\section*{Premises and conventions}

I consider one particle species of charge $q$ on sites $i$ at positions $\mathbf r_i$, with one orthonormal localized orbital per site. The operator $c_i$ removes a particle from orbital $i$, $n_i=c_i^\dagger c_i$, and
\begin{equation}
H=\sum_{ij}c_i^\dagger H_{ij}c_j,\qquad H_{ji}=H_{ij}^* .
\label{eq:H}
\end{equation}
I use SI units. The fields are $\mathbf B=\nabla\times\mathbf A$ and $\mathbf E=-\nabla\phi-\partial_t\mathbf A$. They are unchanged by
\begin{equation}
\mathbf A\to\mathbf A+\nabla\chi,\qquad \phi\to\phi-\partial_t\chi .
\label{eq:gauge}
\end{equation}

My premises are these.

\begin{enumerate}
\item The lattice form of the gauge transformation is $c_i\to e^{iq\chi_i/\hbar}c_i$ with $\chi_i=\chi(\mathbf r_i,t)$. The one-particle amplitudes $\psi_i$ acquire the same phase.
\item The equation of motion $i\hbar\,\partial_t\psi_i=\sum_jH_{ij}\psi_j$ keeps its form under this transformation.
\item For $i\ne j$, the element $H_{ij}$ at time $t$ depends on the potentials only through the component of $\mathbf A(\mathbf r,t)$ along the straight segment from $\mathbf r_j$ to $\mathbf r_i$, taken on that segment. At $\mathbf A=0$ it equals a given number $H_{ij}^0$.
\item The diagonal elements are $H_{ii}=\varepsilon_i+q\phi(\mathbf r_i,t)$, with fixed $\varepsilon_i$.
\end{enumerate}

The third premise selects the straight path and excludes any separate dependence of the hopping on $\mathbf B$ or $\mathbf E$. Gauge covariance by itself would allow a gauge-invariant factor that depends on these fields.

\section*{From covariance to the Peierls phase}

I collect the site phases in the diagonal unitary matrix $U$ with $U_{ii}=e^{iq\chi_i/\hbar}$, so that $\psi'=U\psi$. Differentiating $\psi'$ and using the equation of motion for $\psi$ gives
\begin{equation}
i\hbar\,\partial_t\psi'=\left[UHU^\dagger+i\hbar(\partial_tU)U^\dagger\right]\psi' .
\label{eq:time}
\end{equation}
The bracket is the transformed matrix $H'$. Its second term is diagonal with elements $-q\,\partial_t\chi_i$, which is the change of $q\phi_i$ demanded by \eqref{eq:gauge}. Off the diagonal I read off
\begin{equation}
H_{ij}[\mathbf A+\nabla\chi]=e^{iq(\chi_i-\chi_j)/\hbar}\,H_{ij}[\mathbf A],\qquad i\ne j .
\label{eq:cov}
\end{equation}

Now I fix one pair $i\neq j$. Let $\mathbf u$ be the unit vector from $\mathbf r_j$ to $\mathbf r_i$ and $\ell=|\mathbf r_i-\mathbf r_j|$. I define the bond integral
\begin{equation}
a_{ij}=\int_{\mathbf r_j}^{\mathbf r_i}\mathbf A\cdot d\mathbf l
=\int_0^{\ell}\mathbf u\cdot\mathbf A(\mathbf r_j+s\mathbf u)\,ds,
\qquad a_{ji}=-a_{ij}.
\label{eq:a}
\end{equation}
For this pair I choose a gauge function that varies only along $\mathbf u$:
\begin{equation}
\chi(\mathbf r)=-\int_0^{\mathbf u\cdot(\mathbf r-\mathbf r_j)}\mathbf u\cdot\mathbf A(\mathbf r_j+s\mathbf u)\,ds .
\label{eq:chi}
\end{equation}
On the segment, $\mathbf u\cdot\nabla\chi=-\mathbf u\cdot\mathbf A$. The tangential component of $\mathbf A+\nabla\chi$ therefore vanishes there, and by the third premise the transformed element is $H_{ij}^0$. The end values are $\chi_j=0$ and $\chi_i=-a_{ij}$. Equation \eqref{eq:cov} becomes $H_{ij}^0=e^{-iqa_{ij}/\hbar}H_{ij}[\mathbf A]$, hence
\begin{equation}
H_{ij}[\mathbf A]=H_{ij}^0\exp\left(\frac{iq}{\hbar}\int_{\mathbf r_j}^{\mathbf r_i}\mathbf A\cdot d\mathbf l\right).
\label{eq:peierls}
\end{equation}

The gauge function was chosen separately for each pair, so I must check that the results fit together. Under a common transformation with any smooth $\chi$, the gradient theorem gives $a_{ij}\to a_{ij}+\chi_i-\chi_j$ on every bond. Equation \eqref{eq:peierls} then satisfies \eqref{eq:cov} for all pairs at once. Since $a_{ji}=-a_{ij}$, the matrix also remains Hermitian.

\section*{What the spectrum can depend on}

I take static potentials and hold $H_{ij}^0$ and the diagonal elements fixed. Consider two sets of bond integrals, $a_{ij}$ and $a'_{ij}$, with differences $\delta_{ij}=a'_{ij}-a_{ij}$. Suppose that around every closed loop of bonds the sum of $\delta_{ij}$ is an integer multiple of
\begin{equation}
\Phi_0=\frac{h}{|q|}.
\label{eq:phi0}
\end{equation}
In each connected part of the bond network I choose a reference site $o$ and define $\chi_i$ as the sum of the $\delta$'s along some path of bonds from $o$ to $i$. Two such paths form a closed loop, so another choice of path changes $\chi_i$ by a multiple of $\Phi_0$ and leaves $e^{iq\chi_i/\hbar}$ unchanged. Extending a path from $j$ across one bond to $i$ gives
\begin{equation}
e^{iq\delta_{ij}/\hbar}=e^{iq(\chi_i-\chi_j)/\hbar}.
\label{eq:delta}
\end{equation}
The two Hamiltonian matrices are thus related by $H'=UHU^\dagger$ and have the same eigenvalues. The vector potential enters the spectrum only through the loop sums modulo $\Phi_0$.

By Stokes' theorem, a loop sum is the magnetic flux through a surface bounded by the loop, provided $\mathbf A$ is smooth on that surface. I check this on a rectangle of sides $l_x$ and $l_y$ with its lower left corner at $(x_0,y_0)$. Let
\begin{equation}
\mathbf A=(-By,0,0)+\nabla(Cx^2y),
\label{eq:rectA}
\end{equation}
with constants $B$ and $C$. This describes a uniform field $B$ along $+z$. Counterclockwise, the two horizontal sides contribute
\begin{equation}
Bl_xl_y-C\left[(x_0+l_x)^2-x_0^2\right]l_y ,
\label{eq:horizontal}
\end{equation}
and the two vertical sides contribute $+C[(x_0+l_x)^2-x_0^2]l_y$. The sum is $Bl_xl_y$, without $C$.

\section*{Bond currents and continuity}

I now treat the $a_{ij}$ of different bonds as independent variables and define the current operator from $j$ into $i$ by
\begin{equation}
I_{i\leftarrow j}=-\frac{\partial H}{\partial a_{ij}}
=-\frac{iq}{\hbar}\left(H_{ij}c_i^\dagger c_j-H_{ji}c_j^\dagger c_i\right).
\label{eq:current}
\end{equation}
The second term arises because $H_{ji}$ contains $a_{ji}=-a_{ij}$. Exchanging the labels shows that $I_{j\leftarrow i}=-I_{i\leftarrow j}$.

Continuity follows from an infinitesimal gauge change of the hopping at fixed time. The bond integrals change by $\chi_i-\chi_j$, so the definition gives
\begin{equation}
\delta H=-\sum_{\text{bonds}}I_{i\leftarrow j}(\chi_i-\chi_j)
=-\sum_i\chi_i\sum_jI_{i\leftarrow j}.
\label{eq:dH1}
\end{equation}
In the last step I used the antisymmetry of the current. The same change is produced by the unitary operator $\exp[(iq/\hbar)\sum_i\chi_in_i]$, which to first order gives
\begin{equation}
\delta H=\frac{iq}{\hbar}\sum_i\chi_i[n_i,H]=-\sum_i\chi_i\,q\,\frac{dn_i}{dt},
\label{eq:dH2}
\end{equation}
because $dn_i/dt=(i/\hbar)[H,n_i]$. The $\chi_i$ are arbitrary, so their coefficients must agree:
\begin{equation}
q\frac{dn_i}{dt}=\sum_jI_{i\leftarrow j}.
\label{eq:cont}
\end{equation}
The charge on a site changes by the currents entering through its bonds. This operator equation holds at each instant, also for time-dependent $\mathbf A$.

\section*{The ring threaded by flux}

Let $N\ge3$ equal sites form a ring with nearest-neighbour hopping $H^0_{n+1,n}=-t_h$, where $t_h$ is real, and with $\varepsilon_n=\phi=0$. I number the sites in the sense that counts the flux $\Phi$ as positive. Since the eigenvalues depend only on $\Phi$, I may distribute it evenly and set $a_{n+1,n}=\Phi/N$. With $\theta=q\Phi/(\hbar N)$ the eigenvalue equation is
\begin{equation}
-t_h\left(e^{i\theta}\psi_{n-1}+e^{-i\theta}\psi_{n+1}\right)=E\psi_n .
\label{eq:ringeq}
\end{equation}
The plane wave $\psi_n=e^{2\pi imn/N}/\sqrt N$ closes on itself for integer $m$ and gives $E=-2t_h\cos(2\pi m/N-\theta)$. For electrons, $q=-e$ and $\theta=-2\pi\Phi/(N\Phi_0)$, so
\begin{equation}
E_m=-2t_h\cos\left[\frac{2\pi}{N}\left(m+\frac{\Phi}{\Phi_0}\right)\right],
\qquad m=0,\dots,N-1 .
\label{eq:ring}
\end{equation}
For positive $q$ the flux term has the opposite sign, and relabelling $m\to-m$ modulo $N$ restores the same set of energies. Adding one $\Phi_0$ to $\Phi$ shifts each label by one and leaves the set unchanged, as the loop argument requires.

\section*{Bloch oscillation from $A=-Ft$}

I turn to a model GaAs/AlAs superlattice of period $d$ along $z$. I keep one orbital per period, at $z_n=nd$, with hopping $-J$ between neighbours and $J>0$. All other minibands, scattering and electron--electron interaction are left out. A uniform electric field $F>0$ along $+z$ is described by $A_z=-Ft$ and $\phi=0$. I set $\varepsilon_n=0$ and consider one electron, $q=-e$, on an infinite chain.

Each upward bond has $a_{n+1,n}=-Ftd$. Its Peierls phase is therefore
\begin{equation}
\theta(t)=\frac{(-e)(-Ftd)}{\hbar}=\omega_Bt,\qquad \omega_B=\frac{eFd}{\hbar}.
\label{eq:omega}
\end{equation}
With the shift operator $S|n\rangle=|n+1\rangle$, the one-electron Hamiltonian is
\begin{equation}
H(t)=-J\left(e^{i\omega_Bt}S+e^{-i\omega_Bt}S^\dagger\right).
\label{eq:HS}
\end{equation}
A plane wave $\psi_n=e^{iknd}$ has $S\to e^{-ikd}$, and its instantaneous energy is $-2J\cos(kd-\omega_Bt)$. This is the ring formula with $t_h=J$, $kd=2\pi m/N$ and $\Phi=-NFtd$. On such a ring the flux changes by one quantum in a time $h/(eFdN)$, after which the set of levels recurs. The energy at fixed $m$ is periodic in the flux with period $N\Phi_0$.

For the motion in space I use the position operator $Z=d\sum_nn|n\rangle\langle n|$. Direct action on $|n\rangle$ gives $[S,Z]=-dS$ and $[S^\dagger,Z]=dS^\dagger$. The velocity operator is then
\begin{equation}
v=\frac{i}{\hbar}[H,Z]=\frac{iJd}{\hbar}\left(e^{i\omega_Bt}S-e^{-i\omega_Bt}S^\dagger\right),
\label{eq:v}
\end{equation}
which is $d/q$ times the sum of the bond currents \eqref{eq:current}. On the infinite chain $S$ is unitary and commutes with $H(t)$ at all times. The number
\begin{equation}
G=\langle S^\dagger\rangle=\sum_n\psi_n^*\psi_{n+1}=|G|e^{i\kappa},\qquad |G|\le1,
\label{eq:G}
\end{equation}
is thus conserved for a normalized packet. Taking the expectation value of \eqref{eq:v} with $\langle S\rangle=G^*$, I find
\begin{equation}
\langle v\rangle=\frac{2Jd|G|}{\hbar}\sin(\kappa-\omega_Bt).
\label{eq:vmean}
\end{equation}
Integration from $0$ to $t$ gives
\begin{equation}
\langle Z\rangle_t-\langle Z\rangle_0=\frac{2J|G|}{eF}\left[\cos(\kappa-\omega_Bt)-\cos\kappa\right].
\label{eq:z}
\end{equation}
For $G\ne0$ the mean position oscillates with period $T_B$ and peak-to-peak excursion $X$:
\begin{equation}
T_B=\frac{h}{eFd},\qquad X=\frac{4J|G|}{eF}.
\label{eq:TX}
\end{equation}

As a check in another gauge I take $\chi=Fzt$. Then $A_z'=0$ and $\phi'=-Fz$, so that the hopping is constant and the diagonal elements become $eFdn$. At $t=0$ the function $\chi$ vanishes, so the initial amplitudes $\psi_n$ are the same in both gauges. At later times $U$ is diagonal in the site basis and leaves $|\psi_n|^2$ unchanged, so both gauges give the same $\langle Z\rangle_t$. In the new gauge the stationary equation is
\begin{equation}
eFdn\,\psi_n-J(\psi_{n+1}+\psi_{n-1})=E\psi_n .
\label{eq:stark}
\end{equation}
I insert $\psi_n=J_{n-l}(x)$, a Bessel function of integer order, and use $J_{\nu-1}(x)+J_{\nu+1}(x)=(2\nu/x)J_\nu(x)$. The equation is satisfied for $x=2J/(eFd)$ and $E=l\,eFd$, with any integer $l$. The spacing $eFd$ of this ladder equals $\hbar\omega_B$, in accord with \eqref{eq:omega}.

\section*{Numerical illustration}

I choose GaAs layers of 5 nm and AlAs layers of 1 nm, so $d=$ 6.00 nm. The field is $F=$ 20000 V/cm. The hopping $J=$ 5 meV is an assumed model parameter, and the resulting excursion and velocity are those of the model. At $t=0$ the electron has equal real amplitudes on 10 adjacent periods and zero amplitude elsewhere. For $M$ such periods, \eqref{eq:G} contains $M-1$ terms of size $1/M$, hence
\begin{equation}
G=\frac{M-1}{M},\qquad \kappa=0,
\label{eq:GM}
\end{equation}
which here is $G=$ 0.90.

The energy step per period is $eFd=$ 12.0 meV. From \eqref{eq:TX} the oscillation period is
\begin{equation}
T_B=\text{0.345 ps},
\label{eq:TBnum}
\end{equation}
corresponding to a frequency of 2.90 THz. The largest mean speed is $2Jd|G|/\hbar=$ 82.0 nm/ps, and the excursion is
\begin{equation}
X=\text{9.00 nm},
\label{eq:Xnum}
\end{equation}
or 1.50 superlattice periods. Because $\kappa=0$, equation \eqref{eq:z} puts the electron at $\langle Z\rangle_0-X$ after half a period. It has moved against the field, and after the full time $T_B$ its mean position is again $\langle Z\rangle_0$.

How does the mean motion depend on the number $M$ of periods over which the electron is initially spread? The figure shows the displacement \eqref{eq:z} for equal real initial amplitudes on $M=1$, 2 and 10 adjacent periods, with $F=$ 20000 V/cm, $J=$ 5 meV and $d=$ 6.00 nm held fixed. An electron starting on a single period has no mean displacement, whereas for the two wider packets the excursion grows with $M$ and the oscillation period stays the same.

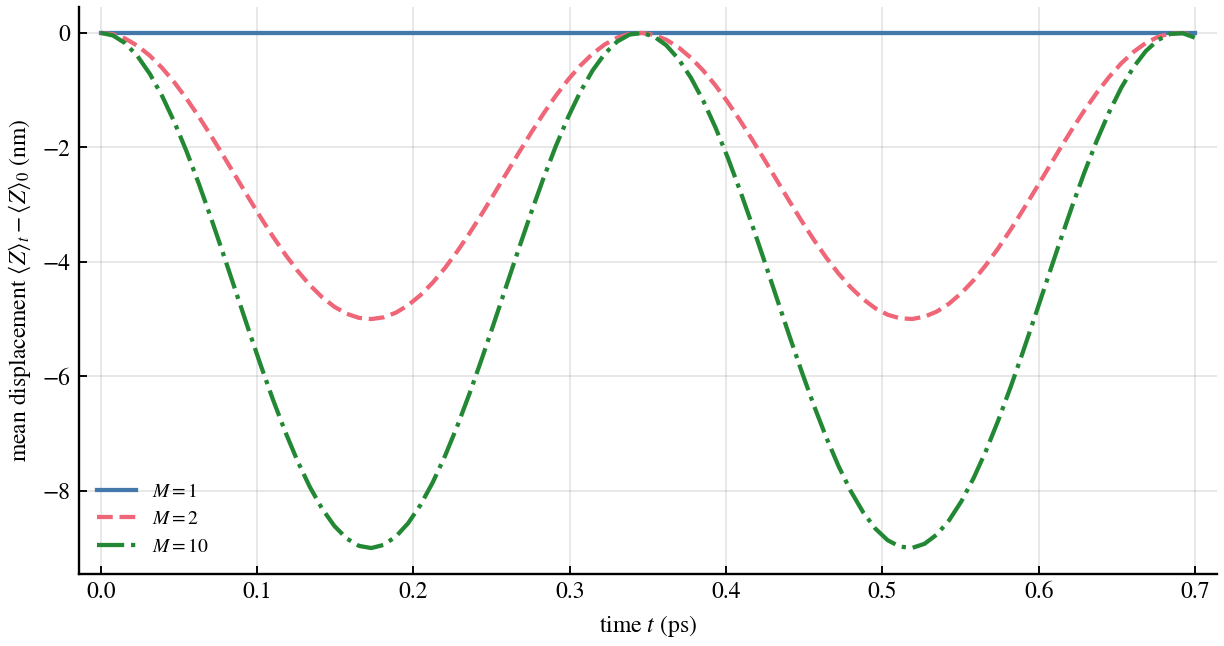

